# No unfilled shells at a Hartree–Fock minimum

**Student:** Boron has five electrons in the configuration $1s^2 2s^2 2p^1$. The $2p$ shell offers six spin orbitals and holds one electron. So in Hartree–Fock theory one occupied and five empty levels must share the same energy, and the gap is zero.

**Lecturer:** That conclusion fails at any minimum of the unconstrained Hartree–Fock energy. I will prove that every empty level there lies strictly above every occupied one. Here are the premises.

1. The one-electron space is spanned by a finite basis of $M$ spin orbitals, and there are $N<M$ electrons.
2. The Hamiltonian is $H=\sum_m h(m)+\sum_{m<n}v(r_{mn})$ with $v(r)>0$, here $v=e^2/(4\pi\varepsilon_0 r)$. All integrals in the basis are finite.
3. The trial states are all single determinants of $N$ orthonormal spin orbitals. Coefficients may be complex, and each orbital may mix spin up ($\alpha$) and spin down ($\beta$). This is general Hartree–Fock, GHF.
4. The determinant $\Phi$, with energy $E$, is a local minimum among these states.

Letters $i,j$ label occupied orbitals, $a,b$ empty ones, and $p,q$ any. The integral convention is

$$\langle pq|rs\rangle=\iint \phi_p^*(1)\phi_q^*(2)\,v(r_{12})\,\phi_r(1)\phi_s(2)\,d1\,d2,$$

where the integration includes a sum over spin. I write $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$ and abbreviate $g_{pq}=\langle pq\|pq\rangle$. Then $g_{pp}=0$ and $g_{pq}=g_{qp}$.

**Student:** And the orbital energies?

**Lecturer:** They are eigenvalues of the Fock operator, whose matrix is

$$F_{pq}=h_{pq}+\sum_{j}\langle pj\|qj\rangle .$$

The Slater–Condon rules give the energy of the determinant and its coupling to a single replacement $\Phi_i^a$, in which $\phi_a$ takes the place of $\phi_i$:

$$E=\sum_i h_{ii}+\tfrac12\sum_{ij}g_{ij},\qquad \langle\Phi|H|\Phi_i^a\rangle=F_{ia}.$$

## The energy along one rotation

**Student:** A minimum only tells me about small changes. Replacing a whole orbital is a large change. Why should a local minimum say anything about it?

**Lecturer:** Because the two are joined by a curve whose shape we can compute exactly. Replace $\phi_i$ by $\cos\theta\,\phi_i+e^{i\chi}\sin\theta\,\phi_a$ and leave the other occupied orbitals alone. The new set is orthonormal, so premise 3 admits it. A determinant is linear in each of its columns, hence

$$\Phi(\theta,\chi)=\cos\theta\,\Phi+e^{i\chi}\sin\theta\,\Phi_i^a .$$

The two determinants on the right are orthonormal. With $E_i^a=\langle\Phi_i^a|H|\Phi_i^a\rangle$ the energy is

$$E(\theta,\chi)=E\cos^2\theta+E_i^a\sin^2\theta+2\sin\theta\cos\theta\,\mathrm{Re}\big(e^{i\chi}F_{ia}\big).$$

Its slope at $\theta=0$ is $2\,\mathrm{Re}(e^{i\chi}F_{ia})$. At a minimum this vanishes for every phase $\chi$. Taking $\chi=0$ removes the real part of $F_{ia}$, and $\chi=\pi/2$ removes the imaginary part. So $F_{ia}=0$.

**Student:** For all pairs?

**Lecturer:** Yes, since the pair was arbitrary. The Fock matrix therefore has no block between occupied and empty orbitals. We may diagonalise it separately inside each of the two spaces. A unitary change among the occupied orbitals multiplies $\Phi$ by a phase, so neither $\Phi$ nor $F$ changes. From here on the orbitals are these eigenvectors, with energies $\varepsilon_i$ and $\varepsilon_a$. The curve becomes

$$E(\theta,\chi)-E=\Delta_{ia}\sin^2\theta,\qquad \Delta_{ia}=E_i^a-E .$$

If $\Delta_{ia}$ were negative, every small nonzero $\theta$ would lower the energy. That contradicts premise 4, so

$$\Delta_{ia}\ge 0 .$$

**Student:** How does this relate to the stability matrices $A$ and $B$?

**Lecturer:** With the convention $A_{ia,jb}=\langle\Phi_i^a|H-E|\Phi_j^b\rangle$, the diagonal element $A_{ia,ia}$ is $\Delta_{ia}$. The matrix $B$ couples $\Phi$ to double replacements, $B_{ia,jb}=\langle ab\|ij\rangle$. For a single pair this is $\langle aa\|ii\rangle=0$. So the curvature along our curve, $2\Delta_{ia}$, comes from $A$ alone.

## From the replacement energy to the gap

**Student:** I would have said that moving an electron from $i$ to $a$ costs $\varepsilon_a-\varepsilon_i$. Then $\Delta_{ia}\ge0$ merely gives $\varepsilon_a\ge\varepsilon_i$, and degeneracy survives.

**Lecturer:** The cost is not the difference of orbital energies. Let us count. The electrons in the orbitals $j\ne i$ stay where they are, and their mutual energy cancels in the difference:

$$\Delta_{ia}=h_{aa}-h_{ii}+\sum_{j\ne i}\big(g_{aj}-g_{ij}\big).$$

The diagonal elements of $F$ are

$$\varepsilon_i=h_{ii}+\sum_{j\ne i}g_{ij},\qquad
\varepsilon_a=h_{aa}+\sum_{j\ne i}g_{aj}+g_{ia}.$$

In the first, the term $j=i$ has dropped out because $g_{ii}=0$. In the second, the term $j=i$ stays. Subtracting gives

$$\Delta_{ia}=\varepsilon_a-\varepsilon_i-g_{ia}.$$

**Student:** So the empty orbital feels all $N$ electrons, while an occupied one feels $N-1$.

**Lecturer:** Exactly that asymmetry produces $g_{ia}$. After the replacement, orbital $i$ is vacant, so the electron in $a$ no longer interacts with an electron in $i$. The term $g_{ia}$ must be taken off. Combining the two results,

$$\boxed{\;\varepsilon_a-\varepsilon_i\;\ge\;g_{ia}=\langle ia\|ia\rangle\;}$$

**Student:** But $g_{ia}$ is a Coulomb integral minus an exchange integral. What stops the exchange part from winning, or from cancelling the Coulomb part?

**Lecturer:** Write the difference as one integral. Define

$$D(1,2)=\phi_i(1)\phi_a(2)-\phi_a(1)\phi_i(2).$$

Expanding $|D|^2$ gives two direct terms and two cross terms. Exchanging the integration labels shows that each direct term contributes $\langle ia|ia\rangle$ and each cross term $-\langle ia|ai\rangle$. Therefore

$$\tfrac12\iint |D(1,2)|^2\,v(r_{12})\,d1\,d2=\langle ia|ia\rangle-\langle ia|ai\rangle=g_{ia}.$$

The integrand is nowhere negative, so $g_{ia}\ge0$.

**Student:** I asked about cancellation too. Could it be zero?

**Lecturer:** Since $v>0$, a zero integral would force $D=0$ almost everywhere. But orthonormality gives

$$\iint|D(1,2)|^2\,d1\,d2=1+1-0-0=2 .$$

So $D$ is not zero, and $g_{ia}>0$ strictly. Now take $i$ to be the highest occupied and $a$ the lowest empty orbital. Then

$$\varepsilon_{\text{lowest empty}}-\varepsilon_{\text{highest occupied}}\ge g_{ia}>0 .$$

No occupied level coincides with an empty one. Occupied levels may still coincide among themselves, and so may empty ones, because the proof compares one of each kind.

**Student:** Where did you need the freedom of GHF? I could run the argument with orbitals of pure spin.

**Lecturer:** You could run part of it. Suppose each orbital must be purely $\alpha$ or purely $\beta$. If $\phi_i$ is $\alpha$ and $\phi_a$ is $\beta$, the curve passes through mixtures of the two, which are then forbidden. A minimum under that constraint gives no inequality for such a pair by this argument. For pairs of equal spin the curve stays inside the allowed set, and the bound follows as before. Premise 3 is what extends it to all pairs.

## What happens to the symmetry

**Student:** Now I have a conflict. The Hamiltonian of an atom is invariant under rotations. Rotations turn $2p_z$ into $2p_x$. So these two orbitals must have the same energy.

**Lecturer:** They must if the *Fock operator* is invariant. It contains the occupied orbitals, so its invariance does not follow from that of $H$. Let $P=\sum_i|\phi_i\rangle\langle\phi_i|$ be the projector on the occupied space. Let $U$ be a one-electron symmetry: it is unitary, maps the basis space onto itself, commutes with $h$, and $U\otimes U$ commutes with $v$. The Fock operator is built from $h$, $v$ and $P$ alone, hence

$$F[UPU^\dagger]=U\,F[P]\,U^\dagger .$$

If $P$ commutes with $U$, then $UPU^\dagger=P$, and $F$ commutes with $U$ as well.

**Student:** That is one direction. Could $F$ be symmetric while $P$ is not? That is how I picture an open shell: a symmetric field and an arbitrary choice of which orbital to fill.

**Lecturer:** The gap excludes that picture. Choose an energy $\mu$ between the highest occupied and the lowest empty level. Then $P$ is the projector on all eigenvectors of $F$ with eigenvalue below $\mu$. It is a function of $F$, so whatever commutes with $F$ commutes with $P$. At a GHF minimum,

$$[U,F]=0\quad\Longleftrightarrow\quad[U,P]=0 .$$

There is no arbitrary choice left once $F$ is known.

**Student:** Apply it to boron, then.

**Lecturer:** Take spin rotations first, in a basis where each spatial function appears with both spins. If $F$ commuted with all of them, $P$ would too. Spin rotations act irreducibly on the two spin states, so Schur's lemma would give $P=p\otimes 1$, with $p$ a projector on spatial functions. The number of electrons would be twice the rank of $p$, an even number. Boron has five. So at every GHF minimum of boron the Fock operator breaks spin-rotation symmetry.

**Student:** And rotations in space?

**Lecturer:** For these, use the configuration. Suppose that the occupied space at the minimum is spanned by $s$-type spin orbitals and one spin orbital $2p_z\alpha$, in a basis of complete shells. A rotation that carries $z$ to $x$ turns $2p_z\alpha$ into $2p_x\alpha$, up to a sign. This is orthogonal to the whole occupied space, so $P$ does not commute with the rotation. By the equivalence, neither does $F$. The partly filled shell is split by its own mean field.

## The $2p^1$ shell in numbers

**Student:** Show me the splitting. And do not hide it in a large computation.

**Lecturer:** Use a model boron atom. Freeze a closed, spherical $1s^2 2s^2$ core, and let the fifth electron move in the six $2p$ spin orbitals of one radial function. The nucleus and the core together give an effective one-electron operator. It commutes with rotations in space and in spin, and these act irreducibly on the six-dimensional space. By Schur's lemma it is a constant $\varepsilon_p$ there. The theorem applies with $N=1$, $M=6$ and $h=\varepsilon_p$.

Each normalised spin orbital of the shell gives the same energy, the core energy plus $\varepsilon_p$. So each is a minimum, and every replacement energy $\Delta_{ia}$ is zero.

**Student:** Then everything is degenerate after all!

**Lecturer:** The *total* energies of the determinants are. The orbital energies are not: with $\Delta_{ia}=0$ the bound becomes an equality,

$$\varepsilon_a-\varepsilon_i=g_{ia}>0 .$$

Occupy $2p_z\alpha$. We need its Coulomb and exchange integrals with the other five. Expand the repulsion in Legendre polynomials of the angle $\gamma$ between the unit vectors $\mathbf n_1,\mathbf n_2$:

$$\frac{1}{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\gamma).$$

The angular part of a product of two $p$ functions is $3n_\mu n_\nu/(4\pi)$, an even polynomial of degree two. Terms with odd $k$ vanish by parity. Terms with $k>2$ vanish because $P_k$ is orthogonal on the sphere to polynomials of lower degree. What remains is $k=0$ and $k=2$, with radial integrals $F^0$ and $F^2$.

**Student:** And the angular factors of $F^2$?

**Lecturer:** For an angular density with total weight $q$, define the matrix $T_{\mu\nu}$ as the integral of $n_\mu n_\nu$ times the density. Since $P_2(\cos\gamma)=\tfrac12[3(\mathbf n_1\cdot\mathbf n_2)^2-1]$, two densities give the factor

$$\tfrac12\big[3\,\mathrm{Tr}(TT')-qq'\big].$$

The averages over the sphere are $\overline{n_z^4}=1/5$ and $\overline{n_z^2n_x^2}=1/15$. In the order $x,y,z$:

- The density of $p_z$ has $q=1$ and $T=\mathrm{diag}(1,1,3)/5$. With itself, $\mathrm{Tr}(T^2)=11/25$, and the factor is $4/25$.
- The density of $p_x$ has $T'=\mathrm{diag}(3,1,1)/5$. Then $\mathrm{Tr}(TT')=7/25$, and the factor is $-2/25$.
- The exchange product $p_zp_x$ has $q=0$ and the elements $T_{zx}=T_{xz}=1/5$. Then $\mathrm{Tr}(T^2)=2/25$, and the factor is $3/25$.

The term $k=0$ contributes $F^0$ to both Coulomb integrals and nothing to the exchange integral. Replacing $x$ by $y$ changes nothing. Exchange requires equal spin, so

$$\begin{aligned}
g(p_z\alpha,p_x\alpha)&=F^0-\tfrac{2}{25}F^2-\tfrac{3}{25}F^2=F^0-\tfrac15F^2,\\
g(p_z\alpha,p_x\beta)&=F^0-\tfrac{2}{25}F^2,\\
g(p_z\alpha,p_z\beta)&=F^0+\tfrac{4}{25}F^2 .
\end{aligned}$$

The Fock matrix is diagonal in these orbitals, since reflections of $x$ and $y$ and the conserved spin component remove its other elements.

**Student:** You still owe me $F^0$ and $F^2$.

**Lecturer:** Take the radial function proportional to $r\,e^{-\zeta r/a_0}$, with the assumed exponent $\zeta=$ 1.3. In the variable $x=2\zeta r/a_0$ the normalised radial density is $x^4e^{-x}/24$. With the hartree $E_h=e^2/(4\pi\varepsilon_0a_0)$, and with a factor 2 for the two orderings of the radii,

$$F^k=4\zeta E_h\int_0^\infty\!dx\,\frac{x^{3-k}e^{-x}}{24}\int_0^x\!dy\,\frac{y^{4+k}e^{-y}}{24}.$$

The inner integral follows from

$$\int_0^x y^ne^{-y}dy=n!\Big(1-e^{-x}\sum_{j=0}^n\frac{x^j}{j!}\Big).$$

The outer one is then a sum of factorials over powers of 2:

$$\frac{F^0}{\zeta E_h}=1-\frac16\sum_{j=0}^{4}\frac{(j+3)!}{j!\,2^{j+4}},\qquad
\frac{F^2}{\zeta E_h}=5\Big(1-\sum_{j=0}^{6}\frac{j+1}{2^{j+2}}\Big).$$

These ratios are 0.3633 and 0.1758. So $F^0=$ 12.9 eV and $F^2=$ 6.22 eV. The empty levels of the model lie above the occupied one as follows.

| Empty spin orbitals | $\varepsilon_a-\varepsilon_i$ | Value (eV) |
|---|---|---|
| $2p_x\alpha,\ 2p_y\alpha$ | $F^0-\tfrac15F^2$ | 11.6 |
| $2p_x\beta,\ 2p_y\beta$ | $F^0-\tfrac{2}{25}F^2$ | 12.4 |
| $2p_z\beta$ | $F^0+\tfrac{4}{25}F^2$ | 13.8 |

The gap of the model is the smallest entry, 11.6 eV.

**Student:** One last objection. I could put one sixth of an electron into each of the six spin orbitals. Then the field is symmetric and the shell is degenerate.

**Lecturer:** It is, but the state is no longer a determinant. Its $P$ is $1/6$ times the identity on the shell, so $P^2\ne P$, and premise 3 fails. Insert it into the energy expression anyway, with occupations $n_p=1/6$. The one-electron part is still $\varepsilon_p$, and the interaction part is

$$\tfrac12\sum_{pq}n_pn_q\,g_{pq}=\tfrac12\cdot\tfrac1{36}\cdot6\,S=\frac{S}{12},$$

where $S$ is the sum of $g_{pq}$ over the five partners $q$ of one orbital $p$. From the table, counting the first two rows twice, $S=5F^0-\tfrac25F^2$. The symmetric filling therefore lies 5.15 eV above the determinant in this model. The single electron has been made to repel fractions of itself, whereas in the determinant $g_{ii}=0$ removes that repulsion from the occupied level and leaves it in the empty ones.

The orbital energies $\varepsilon-\varepsilon_p$ of the model shell are plotted against the weight $w$ of the symmetric filling, at fixed $\zeta=$ 1.3; the Fock operator is built with occupation $1-5w/6$ for $2p_z\alpha$ and $w/6$ for each of the other five spin orbitals. At $w=0$, the determinant, $2p_z\alpha$ lies below the other levels by the energies in the table. These separations shrink in proportion to $1-w$, and only at $w=1$ do all six levels meet, at 10.3 eV.

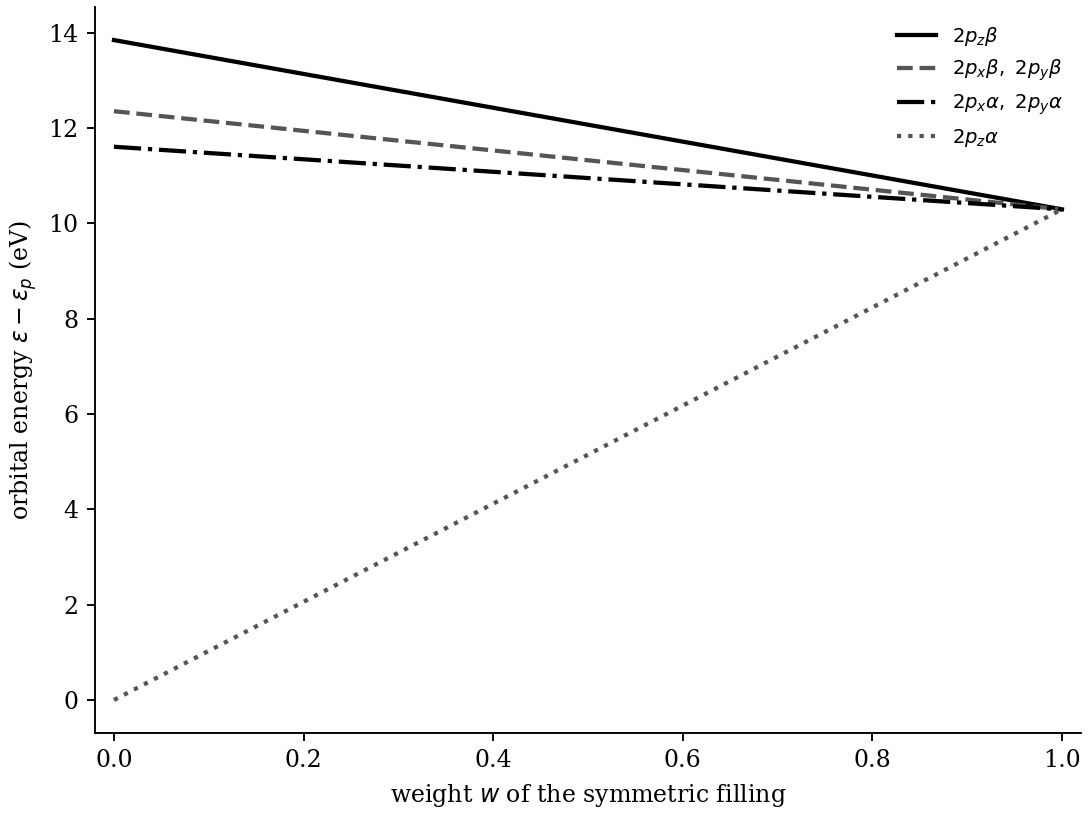

